\section*{Question}

\textbf{Can decay rates far from a mirror tell me where the ion is and how its dipole points?}

I am working with a model of a trapped Ba$^+$ ion in front of a perfect plane mirror. The model has a single electric-dipole transition with an assumed wavelength $\lambda=500$ nm. I can change the distance between ion and mirror by known amounts, but I do not know the distance itself, the free-space decay rate $\Gamma_0$, or the orientation of the transition dipole.

I have decay rates at two stations $n=1,2$, centred on the distances $z_1$ and $z_2=z_1+L$, with $L=5\lambda=2500$ nm. At each station there are five readings $y_{n,j}$, taken at $z_n+j\lambda/8$ for $j=-2,\dots,2$, so that a larger $j$ means a larger distance. The readings are made up for this exercise and rounded as data would be. Each has an independent Gaussian error of standard deviation $\sigma=0.01\ \mu\mathrm{s}^{-1}$, rounding included.

\begin{center}
\begin{tabular}{rcc}
$j$ & $y_{1,j}$ ($\mu\mathrm{s}^{-1}$) & $y_{2,j}$ ($\mu\mathrm{s}^{-1}$) \\
\hline
$-2$ & 95.93 & 94.98 \\
$-1$ & 95.36 & 94.80 \\
$0$ & 92.78 & 93.63 \\
$1$ & 93.29 & 93.82 \\
$2$ & 95.72 & 94.96
\end{tabular}
\end{center}

The rate oscillates with distance, and a weak oscillation could mean either a distant mirror or an unfavourable orientation. Can the three unknowns be separated, including the whole number of fringes between ion and mirror? How do the errors of the readings carry through?

\section*{Answer}

They can be separated, with the orientation reduced to one number: the share $q$ of the squared dipole that lies parallel to the mirror. The rates depend on the orientation through $q$ alone, so they say nothing more about the direction of the dipole. The level about which the rate oscillates gives $\Gamma_0$. The fall of the fringe amplitude between the stations gives a coarse distance, which selects the fringe. The phase then gives a fine distance, and with the distance known the amplitude gives $q$. All the values below belong to your model ion and its assumed wavelength.

\subsection*{1. The rate in front of the mirror}

Let a perfect conductor fill $z<0$, with the field in its vacuum state and the ion a point at a fixed height $z$. Take the coupling weak and the round-trip time $2z/c$ short compared with the lifetime, so that Fermi's golden rule applies. Take the transition wave number $k=2\pi/\lambda$ to be the same at every height, and the displacements to be free of error. The symbol $\Gamma$ denotes the decay rate of the excited-state population. Define
\begin{equation}
x=2kz,\qquad q=1-\frac{|d_z|^2}{|\mathbf d|^2},
\end{equation}
where $\mathbf d$ is the transition dipole. Thus $q$ is the share of the squared dipole that lies parallel to the mirror, and $0\le q\le1$.

By the golden rule, the rate is proportional to the sum of $|\mathbf d\cdot\mathbf E|^2$ over the modes of wave number $k$, with $\mathbf E$ the mode function at the ion. Let $u$ be the cosine of the angle between a wave vector and the mirror normal, and let $\psi$ be its azimuth. In free space, the sum over the two transverse polarisations gives a weight $1-u^2$ for a unit dipole along the normal. For a unit dipole in the plane it gives $1-(1-u^2)\cos^2\psi$, whose average over $\psi$ is $(1+u^2)/2$. Both weights integrate to $2/3$ over $0\le u\le1$, which fixes a normalising factor $3/2$.

The mirror joins the waves with $u$ and $-u$ into one standing wave. The tangential electric field vanishes on the surface and varies as $\sin(kzu)$, and $\nabla\cdot\mathbf E=0$ makes the normal component vary as $\cos(kzu)$. With the modes normalised to the same mean energy density as in free space, the two weights acquire the factors $2\sin^2(kzu)$ and $2\cos^2(kzu)$ respectively:
\begin{equation}
\frac{\Gamma_\perp}{\Gamma_0}=3\int_0^1(1-u^2)\cos^2\frac{xu}{2}\,du,\qquad
\frac{\Gamma_\parallel}{\Gamma_0}=\frac32\int_0^1(1+u^2)\sin^2\frac{xu}{2}\,du .
\end{equation}
Use $2\cos^2(xu/2)=1+\cos xu$ and $2\sin^2(xu/2)=1-\cos xu$, and integrate by parts twice. The results are
\begin{equation}
\frac{\Gamma_\perp}{\Gamma_0}=1+3\left(\frac{\sin x}{x^3}-\frac{\cos x}{x^2}\right),
\label{eq:perp}
\end{equation}
\begin{equation}
\frac{\Gamma_\parallel}{\Gamma_0}=1-\frac32\left(\frac{\sin x}{x}+\frac{\cos x}{x^2}-\frac{\sin x}{x^3}\right).
\label{eq:par}
\end{equation}
Since $\sin x-x\cos x=x^3/3+O(x^5)$, they tend to $2$ and $0$ at contact. Both tend to $1$ at large $x$. Equation \eqref{eq:perp} has no $1/x$ term because that term is the boundary value at $u=1$, where the weight $1-u^2$ vanishes.

Products of different Cartesian components of the field average to zero over $\psi$, so a general dipole decays at $\Gamma=q\Gamma_\parallel+(1-q)\Gamma_\perp$. For $q>0$ this reads
\begin{equation}
\frac{\Gamma}{\Gamma_0}=1-\frac{3q}{2}\left[\frac{\sin x}{x}+b\left(\frac{\cos x}{x^2}-\frac{\sin x}{x^3}\right)\right],\qquad b=\frac{2-q}{q}\ge1 .
\label{eq:full}
\end{equation}

\subsection*{2. The large-distance form}

Hold $q$ fixed and let $x\gg b$. Then $\sin(x+b/x)=\sin x+(b/x)\cos x+O(x^{-2})$, and \eqref{eq:full} becomes
\begin{equation}
\Gamma=\Gamma_0-A\sin\theta+O(\Gamma_0x^{-3}),\qquad
A=\frac{3q\Gamma_0}{2x},\qquad \theta=x+\frac bx .
\label{eq:far}
\end{equation}
The $1/x^2$ term of the rate has become a shift of the phase, and it leaves the amplitude unchanged at this order.

Equation \eqref{eq:far} contains the ambiguity you describe. One amplitude fixes the ratio $q/x$, and one phase fixes $\theta$ up to a multiple of $2\pi$. Moving the ion out by one fringe and raising $q$ in proportion to $x$ leaves the amplitude the same, and changes the phase, modulo $2\pi$, through the small term $b/x$ alone. The second station removes this ambiguity, because the ratio of two amplitudes does not contain $q$.

\subsection*{3. Level, amplitude and phase from five readings}

A step of $\lambda/8$ advances $x$ by $\pi/2$. At each station, form the combinations
\begin{equation}
\begin{aligned}
B_n&=\tfrac14\,(y_{n,-2}+2y_{n,0}+y_{n,2}),\\
S_n&=\tfrac14\,(y_{n,-2}-2y_{n,0}+y_{n,2}),\\
C_n&=\tfrac12\,(y_{n,-1}-y_{n,1}).
\end{aligned}
\label{eq:comb}
\end{equation}
To evaluate them, write $x_n=2kz_n$ and insert \eqref{eq:full}. A shift by $\pm\pi$ reverses both sine and cosine. A shift by $\pm\pi/2$ turns $\sin x$ into $\pm\cos x$ and $\cos x$ into $\mp\sin x$. The envelopes therefore enter in symmetric pairs, such as
\begin{equation}
\frac{1}{x_n-\Delta}+\frac{1}{x_n+\Delta}=\frac{2}{x_n}+\frac{2\Delta^2}{x_n(x_n^2-\Delta^2)},
\end{equation}
with $\Delta=\pi$ or $\pi/2$. The slope of the envelope across a station cancels. Up to terms of order $\Gamma_0x_n^{-3}$,
\begin{equation}
B_n=\Gamma_0,\qquad S_n=A_n\sin\theta_n,\qquad C_n=A_n\cos\theta_n ,
\end{equation}
where $A_n$ and $\theta_n$ are the values of \eqref{eq:far} at $x_n$. Your data give positive $S_n$ and $C_n$ at both stations, so the amplitude and the phase reduced modulo $2\pi$ are
\begin{equation}
A_n=\sqrt{S_n^2+C_n^2},\qquad \varphi_n=\arctan\frac{S_n}{C_n}.
\label{eq:polar}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
 & station 1 & station 2 \\
\hline
$B_n$ ($\mu\mathrm{s}^{-1}$) & 94.3025 & 94.3000 \\
$S_n$ ($\mu\mathrm{s}^{-1}$) & 1.5225 & 0.6700 \\
$C_n$ ($\mu\mathrm{s}^{-1}$) & 1.0350 & 0.4900 \\
$A_n$ ($\mu\mathrm{s}^{-1}$) & 1.8410 & 0.8301 \\
$\varphi_n$ (rad) & 0.9738 & 0.9393
\end{tabular}
\end{center}

\subsection*{4. The inversion}

\textbf{Free-space rate.} The mean of the two levels gives
\begin{equation}
\Gamma_0=\tfrac12(B_1+B_2)=94.301\ \mu\mathrm{s}^{-1}.
\end{equation}

\textbf{Coarse distance.} Since $A\propto1/z$, the ratio $r=A_1/A_2=2.218$ estimates $(z_1+L)/z_1$. Solving for $z_1$ gives the distance read from the envelope,
\begin{equation}
z_{\mathrm{env}}=\frac{LA_2}{A_1-A_2}=2053\ \mathrm{nm},
\label{eq:env}
\end{equation}
or $x_{\mathrm{env}}=2kz_{\mathrm{env}}=51.59$.

\textbf{Fringe order.} For a trial value $x$ of $x_1$, the measured amplitude implies $q=2A_1x/(3\Gamma_0)$, and hence
\begin{equation}
b(x)=\frac{3\Gamma_0}{A_1x}-1 .
\end{equation}
The phase condition is $x_1+b(x_1)/x_1=\varphi_1+2\pi N$ with an integer $N$. Inserting the coarse distance gives an estimate of that integer,
\begin{equation}
\nu=\frac{1}{2\pi}\left[x_{\mathrm{env}}+\frac{b(x_{\mathrm{env}})}{x_{\mathrm{env}}}-\varphi_1\right]=8.06.
\label{eq:nu}
\end{equation}
The nearest integer is $N=8$.

\textbf{Fine distance.} Put $\Phi=\varphi_1+2\pi N=51.2392$. Replacing $x_1$ by $\Phi$ in the small term of the phase condition makes an error of order $x_1^{-3}$, which is beyond the order kept. Therefore
\begin{equation}
x_1=\Phi-\frac{b(\Phi)}{\Phi}=51.200,\qquad z_1=\frac{x_1}{2k}=2037.19\ \mathrm{nm}.
\label{eq:fine}
\end{equation}

\textbf{Orientation.} With $x_1$ known, the amplitude gives
\begin{equation}
q=\frac{2A_1x_1}{3\Gamma_0}=0.6664.
\label{eq:q}
\end{equation}

These values meet the premises on distance. The expansion parameter is $b/x_1=0.039$. The longest round trip in the data takes $31$ fs, against a lifetime $1/\Gamma_0=10.6$ ns.

\subsection*{5. How the errors carry through}

Propagate the errors to first order. For a function $f$ of independent readings with a common standard deviation, the variance is $\sigma_f^2=\sigma^2\sum_{n,j}(\partial f/\partial y_{n,j})^2$. Summing the squared coefficients in \eqref{eq:comb} gives
\begin{equation}
\sigma_B^2=\sigma_S^2=\tfrac38\sigma^2,\qquad \sigma_C^2=\tfrac12\sigma^2 .
\end{equation}
The two stations are independent, so
\begin{equation}
\sigma_{\Gamma_0}=\frac{\sqrt3}{4}\,\sigma=0.0043\ \mu\mathrm{s}^{-1}.
\end{equation}

\textbf{Amplitude and phase.} The quantities $S_n$ and $C_n$ share no reading and are uncorrelated. Differentiating \eqref{eq:polar}, with the station index dropped, gives
\begin{equation}
\delta A=\sin\varphi\,\delta S+\cos\varphi\,\delta C,\qquad
A\,\delta\varphi=\cos\varphi\,\delta S-\sin\varphi\,\delta C ,
\end{equation}
and therefore
\begin{equation}
\sigma_A^2=\sigma^2\left(\tfrac38\sin^2\varphi+\tfrac12\cos^2\varphi\right),\qquad
\sigma_\varphi^2=\frac{\sigma^2}{A^2}\left(\tfrac38\cos^2\varphi+\tfrac12\sin^2\varphi\right).
\end{equation}
The amplitude errors are $0.0064\ \mu\mathrm{s}^{-1}$ at station 1 and $0.0065\ \mu\mathrm{s}^{-1}$ at station 2. The phase errors are $0.0037$ rad and $0.0081$ rad.

\textbf{Coarse distance and fringe order.} The logarithmic derivative of \eqref{eq:env} is
\begin{equation}
\frac{\delta z_{\mathrm{env}}}{z_{\mathrm{env}}}=\frac{r}{r-1}\left(\frac{\delta A_2}{A_2}-\frac{\delta A_1}{A_1}\right).
\end{equation}
Adding the two independent contributions in quadrature gives
\begin{equation}
\sigma_{\mathrm{env}}=z_{\mathrm{env}}\,\frac{r}{r-1}\sqrt{\frac{\sigma_{A_1}^2}{A_1^2}+\frac{\sigma_{A_2}^2}{A_2^2}}=32\ \mathrm{nm}.
\label{eq:senv}
\end{equation}
In \eqref{eq:nu}, the error of $x_{\mathrm{env}}$ is of order $x_1\sigma/A_1$, whereas that of $\varphi_1$ is of order $\sigma/A_1$ and that of $b/x_{\mathrm{env}}$ is smaller by a further power of $x_1$. To leading order in $1/x_1$, then,
\begin{equation}
\sigma_\nu=\frac{2\sigma_{\mathrm{env}}}{\lambda}=0.13.
\end{equation}
The chosen integer lies $0.5$ standard deviations from $\nu$, and the next nearest lies $7.3$ standard deviations away. The errors that follow are conditional on this choice of $N$.

The envelopes of neighbouring fringe orders coincide at station 1 but have drawn apart by station 2. The figure shows the amplitude $A_1z/(z+s)$ against the displacement $s$ from station 1, for the trial distances $z=z_1$ and $z_1\pm\lambda/2$, with $q$ adjusted in each case to reproduce $A_1$. At $s=L$ the measured $A_2=0.830\ \mu\mathrm{s}^{-1}$ agrees with the value $0.827\ \mu\mathrm{s}^{-1}$ for $N=8$, whereas one fringe nearer would give $0.767\ \mu\mathrm{s}^{-1}$ and one fringe farther $0.880\ \mu\mathrm{s}^{-1}$.

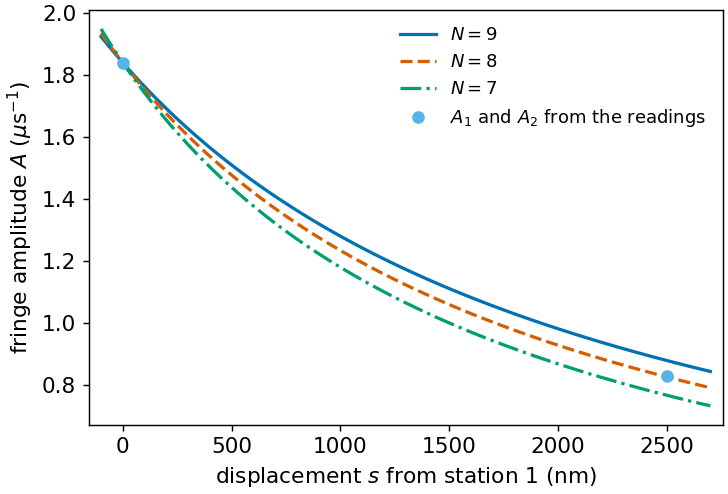

\textbf{Fine distance and orientation.} Differentiating \eqref{eq:fine} through order $1/x_1$, and differentiating \eqref{eq:q}, gives
\begin{equation}
\delta x_1=\delta\varphi_1+\frac{b+1}{x_1}\left(\frac{\delta A_1}{A_1}-\frac{\delta\Gamma_0}{\Gamma_0}\right),\qquad
\frac{\delta q}{q}=\frac{\delta A_1}{A_1}+\frac{\delta x_1}{x_1}-\frac{\delta\Gamma_0}{\Gamma_0}.
\end{equation}
Both $\delta\varphi_1$ and $\delta A_1/A_1$ are of order $\sigma/A_1$, while $\delta\Gamma_0/\Gamma_0$ carries the extra factor $A_1/\Gamma_0=3q/(2x_1)$. In each expression the first term therefore leads by a power of $x_1$, and
\begin{equation}
\sigma_{z_1}=\frac{\sigma_{\varphi_1}}{2k}=0.147\ \mathrm{nm},\qquad
\sigma_q=q\,\frac{\sigma_{A_1}}{A_1}=0.0023.
\end{equation}
Differentiating the complete expressions \eqref{eq:fine} and \eqref{eq:q} with respect to the readings, which keeps the remaining terms and their correlations, gives $0.146$ nm and $0.0023$.

Once the fringe is identified, the phase locates the ion $220$ times more precisely than the envelope does. At this precision the term $b/x$ has to be kept: dropping it from \eqref{eq:fine} would raise $z_1$ by $1.55$ nm, or $10.6$ standard deviations.

\subsection*{6. Checks against the full formula}

The inversion dropped terms of order $\Gamma_0x^{-3}$ from the rate. To find their effect, insert the inferred $\Gamma_0$, $z_1$ and $q$ into \eqref{eq:full}, generate ten noise-free rates, and pass them through the same inversion. The last column below is the recovered value minus the inserted one, with $z_1$ as the inserted value for both distances.

\begin{center}
\begin{tabular}{lccc}
quantity & estimate & standard deviation & truncation shift \\
\hline
$\Gamma_0$ ($\mu\mathrm{s}^{-1}$) & $94.3012$ & $0.0043$ & $0.0016$ \\
$z_{\mathrm{env}}$ (nm) & $2053$ & $32$ & $-5$ \\
$z_1$ (nm) & $2037.19$ & $0.15$ & $0.03$ \\
$q$ & $0.6664$ & $0.0023$ & $0.0011$
\end{tabular}
\end{center}

Each shift is smaller than the corresponding standard deviation. The inferred $q$ lies within one standard deviation of $2/3$, the value for a squared dipole shared equally among the three axes.

The same ten rates can be compared with the readings. The sum of squared residuals in units of $\sigma$ is $\chi^2=7.3$, and a least-squares fit of \eqref{eq:full} cannot give a larger value. Ten readings and three parameters leave seven degrees of freedom, for which the $\chi^2$ distribution has mean $7$ and standard deviation $\sqrt{14}$. The value found lies within one standard deviation of that mean.

The phase $\varphi_2$ was not used in the inversion, so it supplies a further test. Because $2kL=20\pi$, equation \eqref{eq:far} predicts
\begin{equation}
\varphi_1-\varphi_2=b\left(\frac1{x_1}-\frac1{x_1+2kL}\right)=0.0215\ \mathrm{rad}.
\end{equation}
The data give $0.0344\pm0.0089$ rad. This is within two standard deviations of the prediction, and more than three from zero, the value that the $1/x$ term alone would give.

\subsection*{7. Choosing the stations, and how far out the method reaches}

Take the two amplitude errors equal to a common $\sigma_A$. With $A_2=A_1/r$ and $A_1=3q\Gamma_0/(2x_1)$, equation \eqref{eq:senv} gives
\begin{equation}
\sigma_\nu=\frac{x_1^2\,\sigma_A}{3\pi q\Gamma_0}\,g(r),\qquad g(r)=\frac{r\sqrt{1+r^2}}{r-1}.
\label{eq:design}
\end{equation}
The function $g$ diverges as $r\to1$, where the two amplitudes become equal, and as $r\to\infty$, where the far fringe vanishes. Setting its logarithmic derivative to zero,
\begin{equation}
\frac1r+\frac{r}{1+r^2}-\frac1{r-1}=0\quad\Longleftrightarrow\quad r^3-2r^2-1=0 ,
\end{equation}
gives $r=2.206$ and $g=4.43$. Your stations put $g$ within one percent of this minimum.

Rounding $\nu$ selects the right fringe when its error is below $1/2$. Require this margin to be at least three standard deviations, so that $\sigma_\nu\le1/6$. Equation \eqref{eq:design} then demands
\begin{equation}
x_1\le\sqrt{\frac{\pi q\Gamma_0}{2g\,\sigma_A}}=58.8,
\end{equation}
evaluated at the best $r$ with $\sigma_A=\sigma_{A_1}$. This corresponds to $z_1\le2341$ nm, which your first station satisfies. At fixed $r$, with $L$ scaled in proportion to the distance, $\sigma_\nu\propto x_1^2\sigma$. Identifying the fringe with the same confidence at ten times the distance and ten times the separation $L$ therefore needs readings a hundred times more precise. The errors of the fine distance and of $q$ grow as $x_1\sigma$.

\subsection*{8. What the amplitude measures if two premises are relaxed}

Suppose the height of the ion has a Gaussian spread of root-mean-square width $w\ll z$, the same at both stations, and that each reading is the rate averaged over this spread. To leading order the envelope is constant across the spread, and for a displacement $\xi$ from the mean height
\begin{equation}
\langle\sin(x+2k\xi)\rangle=e^{-2k^2w^2}\sin x .
\end{equation}
Suppose also that a second decay channel adds a rate $\Gamma'$ independent of position. It cancels from $S_n$ and $C_n$, and it raises $B_n$ to $\Gamma_0+\Gamma'$.

The Gaussian factor is common to both amplitudes, so neither change affects $z_{\mathrm{env}}$ at this order. To leading order in $1/x_1$, however, equation \eqref{eq:q} now returns the product
\begin{equation}
q_{\mathrm{app}}=q\,e^{-2k^2w^2}\,\frac{\Gamma_0}{\Gamma_0+\Gamma'} .
\end{equation}
None of the three factors exceeds one, so each is at least $q_{\mathrm{app}}$. With the central value inferred above, the enlarged model gives the bounds
\begin{equation}
q\ge0.67,\qquad
w\le\frac1k\sqrt{\frac12\ln\frac1{q_{\mathrm{app}}}}=36\ \mathrm{nm},\qquad
\frac{\Gamma'}{\Gamma_0+\Gamma'}\le0.33.
\end{equation}
For the model you posed, with a fixed ion and one transition, $w$ and $\Gamma'$ are zero, and the data determine $\Gamma_0=94.301\pm0.004\ \mu\mathrm{s}^{-1}$, $z_1=2037.19\pm0.15$ nm and $q=0.666\pm0.002$.